Dear colleague,

If each gas molecule at a distance R displaces the frequency of an atomic line by −C₆/R⁶, the line becomes, in the impact limit, a Lorentzian with a full width at half maximum of 8.08 n C₆^(2/5) v^(3/5) and a red shift of tan(π/5) times its half width. Here n is the number density of the gas and v the relative speed. I derive this for you twice: first by following the phase of the atomic dipole along classical paths, then by summing transition probabilities between stationary quantum states of atom and gas. After that I set out what each route assumes and put in numbers for a metal atom in a process gas.

Conventions

The atom has a lower level 1 and an upper level 2, separated by ħω₀, and absorbs from a weak classical light field. Frequencies, widths and shifts are angular frequencies, and Γ is Euler's gamma function. A perturber has the potential energy V₁(R) or V₂(R), according to the level the atom is in. It causes no transitions between the levels and leaves the transition dipole unchanged. It displaces the transition frequency by

δω(R) = [V₂(R) − V₁(R)]/ħ = −C₆/R⁶.   (1)

I take C₆ > 0, so that the upper level is the more strongly attracted; ħC₆ is the difference of the two van der Waals coefficients. The perturbers form an ideal Boltzmann gas, and their displacements add. Their motion is counted relative to the atom, with the reduced mass μ, and until the last section they all have the same speed v. Radiative decay and the Doppler effect are left out of the model.

Let a coherence ρ₂₁ prepared at time zero evolve, on average over the gas, as ρ₂₁(0) exp(−iω₀t) Φ(t). By linear response theory the absorption profile, normalised to unit area, is

I(ω) = (1/π) Re ∫₀^∞ exp[i(ω − ω₀)t] Φ(t) dt.   (2)

If Φ(t) = exp[−(γ + iΔ)t], the integral gives

I(ω) = (γ/π) / [(ω − ω₀ − Δ)² + γ²].   (3)

Thus γ is the half width at half maximum and Δ the shift, negative towards the red. Each route has to show that Φ takes this form and to find the complex cross section σ defined by γ + iΔ = nvσ. Both use the abbreviations

b₀ = [3πC₆/(8v)]^(1/5),   τ = b₀/v,   (4)

which I call the Weisskopf radius and the collision time.

First route: the phase along classical paths

Let a perturber move at constant speed on a straight line with impact parameter b. At time zero it has the coordinate z along this line, measured from the point of closest approach. During the time t it multiplies the coherence by exp(iθ), where θ is minus the time integral of δω:

θ = (C₆/v) ∫ dZ/(b² + Z²)³, with Z from z to z + vt.   (5)

For a complete passage Z runs over the whole line. The substitution Z = b tan α turns the integral into b⁻⁵ times the integral of cos⁴α from −π/2 to π/2, which is 3π/8. The phase of a complete passage is therefore

η(b) = 3πC₆/(8vb⁵) = (b₀/b)⁵,   (6)

and a passage at the Weisskopf radius turns the dipole by one radian.

Now place N perturbers independently and uniformly in a volume Ω. Their phases add, so their phase factors multiply, and independence makes the mean of the product the product of the means. Each mean is 1 − W/Ω, where W is the volume integral of 1 − exp(iθ). For N and Ω tending to infinity at fixed n = N/Ω, the power (1 − W/Ω)^N becomes

Φ(t) = exp[−nW(t)],   W(t) = ∫ 2πb db ∫ dz [1 − exp(iθ)].   (7)

Consider times t ≫ τ. Perturbers that start with −vt < z < 0 pass their point of closest approach during the interval, and I assign them θ = η(b); to the others I assign θ = 0. The integral over z then gives vt [1 − exp(iη)]. This assignment needs a correction for the collisions that are under way at the beginning or the end of the interval. At each end the correction is a volume integral in which t no longer appears. It converges, because its integrand is bounded by 2 and the misassigned phase falls off as the inverse fifth power of the distance. Since b₀ is the single length in it, it is a constant times b₀³.

The ends therefore add a term of order nb₀³ to the exponent in (7). For nb₀³ ≪ 1 I drop this term, and Φ has the exponential form that leads to (3), with

γ + iΔ = nv ∫₀^∞ 2πb db [1 − exp(iη(b))].   (8)

This is the Lindholm-Foley formula. Its real part weights each passage with 1 − cos η and gives the half width. Its imaginary part weights each passage with −sin η and gives the shift.

To evaluate it, define

G(s) = ∫₀^∞ 2πb db [1 − exp(−s/b⁵)].

For real positive s, integrate by parts. The boundary term πb²[1 − exp(−s/b⁵)] vanishes at both limits, and the substitution u = s/b⁵ leaves

G(s) = π s^(2/5) ∫₀^∞ u^(−2/5) exp(−u) du = π Γ(3/5) s^(2/5).

For Re s ≥ 0 the bracket in G is bounded in modulus both by 2 and by |s|/b⁵. Hence G is analytic in the right half plane and continuous up to the imaginary axis, and the formula holds there with the principal branch of the power. Equation (8) needs s = −ib₀⁵ = b₀⁵ exp(−iπ/2), which gives

σ = π Γ(3/5) b₀² exp(−iπ/5).   (9)

Inserting b₀ from (4) and separating real and imaginary parts, we have

2γ = 2π Γ(3/5) cos(π/5) (3π/8)^(2/5) n C₆^(2/5) v^(3/5) = 8.08 n C₆^(2/5) v^(3/5),   (10)

Δ = −γ tan(π/5) = −0.727 γ.   (11)

It follows that γτ = 3.78 nb₀³. The condition nb₀³ ≪ 1 thus also makes the decay time 1/γ long against τ, so the form of W for long times covers the decay of Φ. In (2), times long against τ correspond to detunings |ω − ω₀| ≪ 1/τ.

Second route: transitions between stationary states

Now give up the paths. Put the atom at the centre of a hard-walled sphere of large radius L, and let one perturber move in it with the Hamiltonian H₁ = p²/(2μ) + V₁ or H₂ = p²/(2μ) + V₂. Both potentials have a small repulsive core, outside which (1) holds, and bound states are left out. Absorption takes an eigenstate |i⟩ of H₁ to an eigenstate |f⟩ of H₂ with the Franck-Condon probability |⟨f|i⟩|². The contribution of this perturber to Φ is the factor

φ(t) = ⟨i| exp(iH₁t/ħ) exp(−iH₂t/ħ) |i⟩ = Σ |⟨f|i⟩|² exp(−iεt/ħ),   (12)

where the sum runs over f and ε is the energy of |f⟩ minus that of |i⟩.

The potentials are central, so the angular momentum ℓ and its projection are conserved. Far from the atom the initial radial function is

u₁ = √(2/L) sin(kR − ℓπ/2 + δ₁),

with ħk = μv and the scattering phase shift δ₁. The final function u₂ has the same form with k₂ and δ₂. I write χ = δ₂ − δ₁, which depends on ℓ.

The impact limit enters here. A transition at the detuning ω − ω₀ has k₂ − k = (ω − ω₀)/v. I take this difference to be small against k and against the inverse range of the interaction, a range of order b₀, and so evaluate δ₂ and the matrix element of V₂ − V₁ at k₂ = k.

Both radial functions vanish at the wall, so both arguments of the sine are multiples of π at R = L. Subtracting them gives (k₂ − k)L = jπ − χ with integer j. The transition energies form the ladder

ε = ħv (jπ − χ)/L.   (13)

For the overlaps, take the matrix element of H₂ − H₁, which gives ε⟨f|i⟩ = ⟨f|V₂ − V₁|i⟩. The two radial equations at equal energy combine to

(V₂ − V₁) u₁u₂ = [ħ²/(2μ)] d/dR (u₁ du₂/dR − u₂ du₁/dR).

The last bracket vanishes at the origin and equals −(2k/L) sin χ at large R. Integration over R gives ⟨f|V₂ − V₁|i⟩ = −(ħv/L) sin χ, and division by (13) gives

|⟨f|i⟩|² = sin²χ/(jπ − χ)².   (14)

With x = vt/(2L), the sum (12) is then

φ = Σⱼ [sin²χ/(jπ − χ)²] exp[−2i(jπ − χ)x] = 1 − x [1 − exp(2iχ)]   (15)

for 0 ≤ x ≤ 1, a condition that is met at any fixed t once L is large enough. To prove the last equality, multiply its right side by exp(−2iχx). The product is smooth and equals 1 at both x = 0 and x = 1, so its Fourier series converges to it. With y = jπ − χ, the coefficient of exp(−2πijx) is

∫₀¹ [(1 − x) + x exp(−2iy)] exp(2iyx) dx = 2 ∫₀¹ (1 − x) cos(2yx) dx = sin²y/y²,

which is the weight (14).

Next count the perturbers. Let their wave numbers fill a narrow band of width κ around k. This band contains 4πk²κ/(2π)³ states per unit volume, so each state has the mean occupation 2π²n/(k²κ). For a given ℓ the wall condition allows Lκ/π radial states in the band, each with 2ℓ + 1 projections. The mean number of perturbers with angular momentum ℓ is therefore

N(ℓ) = 2πnL (2ℓ + 1)/k².

The Hamiltonians of different perturbers commute, so Φ is the N-th power of the mean of φ, with N the total number in the sphere. By (15) that mean is 1 − (1/N) Σ N(ℓ) x [1 − exp(2iχ)]. The radius L cancels in the product N(ℓ)x. As L and N tend to infinity at fixed density, the N-th power becomes an exponential in t, with

γ + iΔ = nv (π/k²) Σ (2ℓ + 1) [1 − exp(2iχ(ℓ))],   (16)

summed over all ℓ from zero.

It remains to find χ. In the WKB approximation, with λ = ℓ + 1/2, the radial phase is the integral of √(k² − λ²/R² − 2μV/ħ²) outward from the turning point. Expand it to first order in V, taking each potential to be small against the kinetic energy μv²/2. The displacement of the turning point does not contribute at this order, because the integrand vanishes there. With the length b = λ/k and the substitution R = b/cos α,

χ = (C₆/v) ∫ dR/[R⁶ √(1 − b²/R²)], with R from b to ∞,

χ = [C₆/(vb⁵)] ∫₀^(π/2) cos⁴α dα = 3πC₆/(16vb⁵).   (17)

Thus 2χ = (λ₀/λ)⁵, where λ₀ = kb₀. From one ℓ to the next, 2χ changes by 5λ₀⁵/λ⁶. This step exceeds one radian for λ² < (5/λ₀)^(1/3) λ₀², so the share of these waves in (16) vanishes as λ₀ tends to infinity. In that limit the sum becomes an integral, with (π/k²) 2λ dλ = 2πb db. Changing to the variable u = 2χ gives

σ = (2π/5) b₀² ∫₀^∞ u^(−7/5) [1 − exp(iu)] du.

This can be done with real integrals. Insert

u^(−7/5) = [1/Γ(7/5)] ∫₀^∞ q^(2/5) exp(−qu) dq

and exchange the integrations, as absolute convergence permits. The integral over u is 1/q − 1/(q − i) = (1 − iq)/[q(1 + q²)]. The two remaining integrals are cases of Euler's formula

∫₀^∞ q^(c−1) dq/(1 + q²) = π/[2 sin(πc/2)], for 0 < c < 2,

with c = 2/5 for the real part and c = 7/5 for the imaginary part. Using Γ(7/5) = (2/5)Γ(2/5) and sin(7π/10) = cos(π/5), we obtain

σ = [π²b₀²/(2Γ(2/5))] [1/sin(π/5) − i/cos(π/5)].   (18)

The ratio of imaginary to real part is −tan(π/5). The reflection formula Γ(2/5)Γ(3/5) = π/sin(2π/5) turns (18) into (9), so the width (10) and the shift (11) follow a second time.

What each route assumes

Both routes assume weak light, two levels with a fixed transition dipole, isotropic potentials, elastic collisions and independent perturbers with additive effects. Both describe the centre of the line in a dilute gas: |ω − ω₀| ≪ 1/τ and nb₀³ ≪ 1.

The first route assumes from the start that a perturber has a path, and that the path is straight and the same for both levels. A wave packet of size b₀ spreads during τ by about ħτ/(μb₀) = 1/k, so a path is defined on the scale b₀ when kb₀ ≫ 1. Straightness requires potentials small against the kinetic energy. For their difference at the Weisskopf radius, (4) gives

(ħC₆/b₀⁶)/(μv²/2) = 16/(3πkb₀).   (19)

The same condition kb₀ ≫ 1 therefore serves, provided V₁ and V₂ are each of the order of their difference. Given such paths, (7) holds at all times, and the impact limit is taken afterwards.

The second route takes the impact limit first, when it sets k₂ = k in the phase shift and the matrix element, and it leaves out bound states. It needs no path and no weak potential up to (16), so that formula includes the deflection of the perturber and the discreteness of its angular momentum. The condition kb₀ ≫ 1 and the smallness of the potentials come in afterwards, with (17) and the passage from sum to integral. The two routes thus take the same two limits in opposite order, and they meet in the identity η = 2χ: the classical phase of a passage is twice the difference of the scattering phase shifts.

Finally, both routes continue the phase (b₀/b)⁵ down to b = 0. Two phase factors differ by at most 2 in modulus. Any other choice of phases inside a core of radius a therefore changes σ by at most 2πa², which is the fraction 2(a/b₀)²/Γ(3/5) of |σ|. The results (10) and (11) accordingly assume a² ≪ b₀².

Temperature, and numbers for a model

Assume that the relative velocities of the perturbers are drawn independently from the Maxwell distribution for the mass μ at the temperature T. Its most probable speed is w = √(2k_BT/μ), with k_B the Boltzmann constant. Each group of speeds contributes its own factor to Φ, so the exponents add, and v^(3/5) in (10) is replaced by its mean,

⟨v^(3/5)⟩ = (4/√π) w^(3/5) ∫₀^∞ y^(13/5) exp(−y²) dy = (2/√π) Γ(9/5) w^(3/5).

The thermal width is

2γ = 8.49 n C₆^(2/5) (2k_BT/μ)^(3/10).   (20)

The shift carries the same mean, so (11) is unchanged. At fixed density, width and shift grow as T^(3/10). At fixed pressure P the density is n = P/(k_BT), and they fall as T^(−7/10). If you double the temperature, you multiply both by 1.23 in a sealed cell and by 0.616 in a chamber held at constant pressure.

As a model of a gallium atom in nitrogen process gas, take a two-level atom of mass 69 amu among structureless perturbers of mass 28 amu, at 900 K and 20 kPa. I assume ħC₆ = 500 in atomic units (the hartree times the sixth power of the Bohr radius), so the following numbers belong to the model.

The density is 1.61 × 10¹⁸ cm⁻³ and the most probable speed is 867 m/s. At that speed b₀ = 0.908 nm and τ = 1.05 ps. Equations (20) and (11) give a full width 2γ/(2π) = 1.46 GHz and a shift of the line centre by |Δ|/(2π) = 0.529 GHz to the red.

Inserting the thermal width (20) and the shift (11) into (3) gives the line profile of the model, which I plot per unit of ordinary frequency at 900 K, for 20 kPa and for half and twice that pressure. Width and shift both grow in proportion to the pressure, so the peak drops and moves to the red as the line broadens. Because their ratio is fixed, the absorption at the unperturbed frequency ω₀ is the same fraction of the peak at each pressure, cos²(π/5) = 0.655.

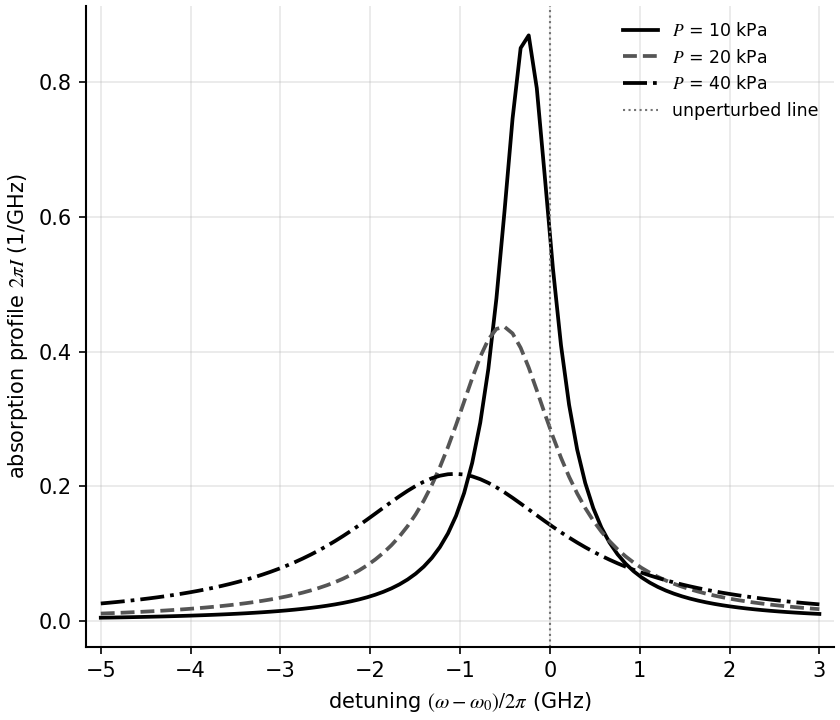

The conditions of diluteness and of classical motion are met at this speed: nb₀³ = 0.0012, kb₀ = 247, and the energy ratio (19) is 0.0069. The Lorentzian applies to detunings small against 1/(2πτ) = 152 GHz, which is more than fifty full widths. For an assumed core radius a = 0.3 nm, the bound on the change of σ at this speed is 15 percent of |σ|.

In analysing your spectra, you can test the model without knowing C₆, since (11) fixes the shift at −0.363 times the full collisional width for any density and temperature within the premises above. Solving (20) for C₆ then makes it proportional to (γ/n)^(5/2) at a given temperature, so a small relative error in your width or density enters C₆ multiplied by 5/2.